## Optimal checkpoint interval for exponentially distributed failures

A computation that saves its state at intervals loses time to checkpoints, to work destroyed by failures, and to restarts. The interval that minimises the expected elapsed time follows in closed form from these premises.

### Premises and notation

1. While the computation runs, failures form a Poisson process of constant rate $\lambda>0$. Each failure is detected at the instant it occurs.
2. The run is divided into segments. A segment consists of useful work of duration $\tau>0$, followed by a checkpoint of duration $C>0$. Its uninterrupted length is $s=\tau+C$.
3. A failure at any time within the segment, including the checkpoint, sends the computation back to the start of that segment. Completed checkpoints are never corrupted.
4. Each failure is followed by a restart of fixed duration $R\ge 0$, during which no failure occurs. The segment is then attempted again.

All durations are elapsed times. The quantity to be minimised is the long-run elapsed time per unit of useful work, called the slowdown $S$.

### Expected time of one segment

Let $T$ be the elapsed time needed to complete one segment, with all failed attempts and restarts included. An attempt succeeds with probability $e^{-\lambda s}>0$, independently of earlier attempts, so the expected number of attempts is $e^{\lambda s}$. Each attempt with its possible restart takes at most $s+R$. Hence $E[T]\le (s+R)e^{\lambda s}$ is finite.

Now condition on the first failure time $t$, which has density $\lambda e^{-\lambda t}$. If $t<s$, the time $t+R$ has been spent and the segment starts afresh. If $t\ge s$, the segment ends after time $s$. Therefore

$$
E[T]=\int_0^s \lambda e^{-\lambda t}\,\bigl(t+R+E[T]\bigr)\,dt+s\,e^{-\lambda s}.
$$

Integration by parts gives

$$
\int_0^s \lambda t\,e^{-\lambda t}\,dt=\frac{1-e^{-\lambda s}}{\lambda}-s\,e^{-\lambda s}.
$$

The terms in $s\,e^{-\lambda s}$ cancel, which leaves

$$
E[T]=\bigl(1-e^{-\lambda s}\bigr)\left(\frac1\lambda+R+E[T]\right).
$$

Collecting $E[T]$ on the left and multiplying by $e^{\lambda s}$ yields

$$
E[T]=\left(R+\frac1\lambda\right)\left(e^{\lambda(\tau+C)}-1\right).
$$

### The slowdown

The Poisson process has no memory, so the times of successive segments of equal $\tau$ are independent and identically distributed with finite mean. By the strong law of large numbers, the elapsed time divided by the useful work tends to $E[T]/\tau$ with probability one. With the dimensionless variables

$$
x=\lambda\tau,\qquad \varepsilon=\lambda C,
$$

the slowdown is

$$
S=\frac{E[T]}{\tau}=(1+\lambda R)\,g(x),\qquad g(x)=\frac{e^{x+\varepsilon}-1}{x}.
$$

The restart time enters through a factor that does not contain $x$. It changes the slowdown but not the position of the minimum.

### The minimum

Differentiation gives

$$
g'(x)=\frac{h(x)}{x^2},\qquad h(x)=1-(1-x)\,e^{x+\varepsilon}.
$$

The sign of $g'$ is that of $h$. Three facts fix it:

- $h(0)=1-e^{\varepsilon}<0$;
- $h(1)=1>0$;
- $h'(x)=x\,e^{x+\varepsilon}>0$ for $x>0$.

So $h$ has exactly one zero $x_*$ on the positive axis, and $0<x_*<1$. The function $g$ falls before $x_*$ and rises after it, which makes $x_*$ the global minimum.

The condition $h(x_*)=0$ reads

$$
(1-x_*)\,e^{x_*}=e^{-\varepsilon}.
$$

Set $y=x_*-1$. Multiplication by $-e^{-1}$ turns the condition into

$$
y\,e^{y}=-e^{-1-\varepsilon}.
$$

The Lambert function is defined as the inverse of $y\mapsto y\,e^y$. Its principal branch $W_0$ takes values $y\ge-1$, and its other real branch $W_{-1}$ takes values $y\le-1$. Since $0<x_*<1$ means $-1<y<0$, the principal branch applies: $y=W_0(-e^{-1-\varepsilon})$. In the original variables,

$$
\boxed{\;\tau_*=\frac{1+W_0\!\left(-e^{-1-\lambda C}\right)}{\lambda}\;}
$$

The other branch would give a negative $\tau$.

The least slowdown follows from the same condition. Inserting $e^{x_*+\varepsilon}=1/(1-x_*)$ into $g$ gives

$$
g(x_*)=\frac{1}{x_*}\left(\frac{1}{1-x_*}-1\right)=\frac{1}{1-x_*},
\qquad
S_*=\frac{1+\lambda R}{1-\lambda\tau_*}.
$$

### Two extensions

**Unequal segments.** Suppose the useful work is divided into segments of predetermined lengths $\tau_1,\dots,\tau_n$. Each segment has an expected time of at least $S_*\tau_i$, because $S_*$ is the minimum of $E[T]/\tau$. Summation gives

$$
\sum_{i=1}^n E[T_i]\ \ge\ S_*\sum_{i=1}^n\tau_i .
$$

Thus no predetermined sequence of unequal segments has a smaller expected time per unit of work than segments of length $\tau_*$.

**Failures during restart.** Replace premise 4 by the following: failures also occur at rate $\lambda$ during a restart, and each one makes the restart begin again at once. Completing a restart then requires an uninterrupted time $R$, with no further delay after a failure. The formula for $E[T]$, with $s$ replaced by $R$ and the restart delay set to zero, gives the mean restart time

$$
D=\frac{e^{\lambda R}-1}{\lambda}.
$$

The mean $D$ takes the place of $R$ in the equation for $E[T]$. The prefactor becomes $D+1/\lambda=e^{\lambda R}/\lambda$, which again does not contain $\tau$. The optimum $\tau_*$ is unchanged.

### The limit of small $\lambda C$

Taking the logarithm of the minimum condition gives

$$
-\ln(1-x_*)-x_*=\varepsilon .
$$

For $0<x_*<1$ the logarithm has a convergent power series, and therefore

$$
\varepsilon=\frac{x_*^2}{2}+\frac{x_*^3}{3}+\frac{x_*^4}{4}+\cdots .
$$

All terms are positive, so $x_*^2/2<\varepsilon$. In the original variables this is the bound

$$
\tau_*<\sqrt{\frac{2C}{\lambda}} .
$$

The right-hand side is the Young interval. The bound also shows that $x_*\to0$ as $\varepsilon\to0$.

To find the corrections, set $u=\sqrt{2\varepsilon}$. Taking the positive square root of twice the series gives

$$
u=x_*\sqrt{1+\frac{2x_*}{3}+\frac{x_*^2}{2}+\cdots}
=x_*+\frac{x_*^2}{3}+\frac{7x_*^3}{36}+\cdots .
$$

This series is analytic at the origin with unit slope, so it has an analytic inverse $x_*=u+au^2+bu^3+\cdots$. Substitution and comparison of powers give

$$
a+\frac13=0,\qquad b+\frac{2a}{3}+\frac{7}{36}=0,
$$

hence $a=-1/3$ and $b=1/36$. Division by $\lambda$ yields

$$
\tau_*=\sqrt{\frac{2C}{\lambda}}-\frac{2C}{3}+\frac{C}{18}\sqrt{2\lambda C}+\cdots .
$$

The ratio of $\tau_*$ to the Young interval is $1-u/3+\cdots$, which tends to 1 as $\lambda C\to0$.

### Illustration: an accelerator card in a neutron beam

Consider a model accelerator card in a constant neutron flux $\Phi=$ 5 × 10⁶ cm⁻² s⁻¹. Its cross-section for detected failures, defined as the expected number of such failures per unit fluence, is assumed to be $\sigma=$ 10⁻⁹ cm². A checkpoint is assumed to take $C=$ 20 s and a restart $R=$ 60 s. The beam shutter is closed during each restart, in accordance with premise 4. Failures during operation are taken to be Poisson distributed and detected at once.

The fluence received per unit time is $\Phi$, so the failure rate is

$$
\lambda=\sigma\Phi .
$$

Its value is 0.00500 s⁻¹, which corresponds to a mean time between failures of 200 s of exposed operation. The optimum follows in four steps:

1. The dimensionless checkpoint cost is $\varepsilon=\lambda C=$ 0.100.
2. The argument of the Lambert function is $-e^{-1-\varepsilon}=$ −0.3329.
3. The principal branch gives $W_0=$ −0.6168, so $x_*=1+W_0=$ 0.3832.
4. Division by $\lambda$ gives $\tau_*=$ 76.64 s of useful work per segment.

The slowdown formula gives the following comparison.

| Choice of interval | $\tau$ (s) | Slowdown $S$ |
|---|---|---|
| Optimum $\tau_*$ | 76.64 | 2.1076 |
| Young interval $\sqrt{2C/\lambda}$ | 89.44 | 2.1175 |

In this model the Young interval is longer than the optimum by 16.7 %, and it raises the expected elapsed time by 0.47 %. At the optimum, useful work occupies a fraction $1/S_*=$ 0.474 of the elapsed time.

How much time is lost if the interval misses the optimum? The plot shows the slowdown $S$ against $\tau$ for the card, with $\lambda=$ 0.00500 s⁻¹, $C=$ 20 s and $R=$ 60 s held fixed. Both marked intervals lie in the flat bottom of the curve, which rises more steeply towards short intervals than towards long ones.

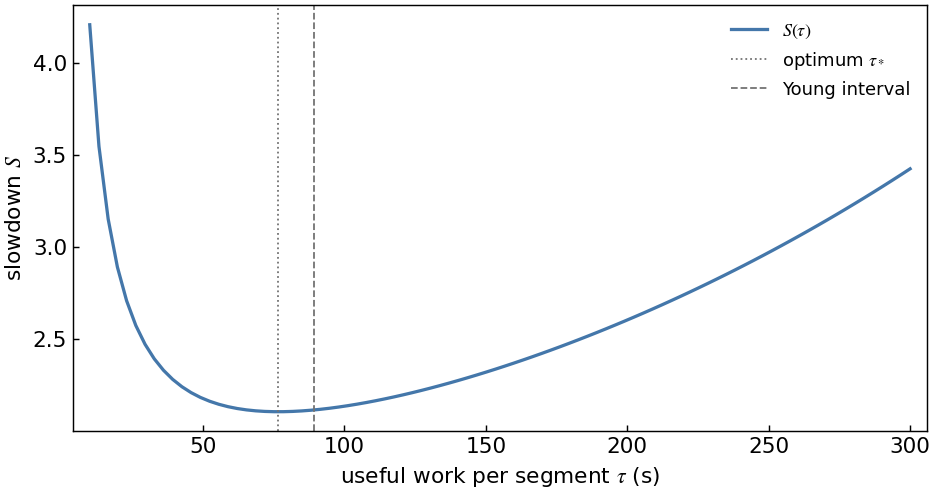

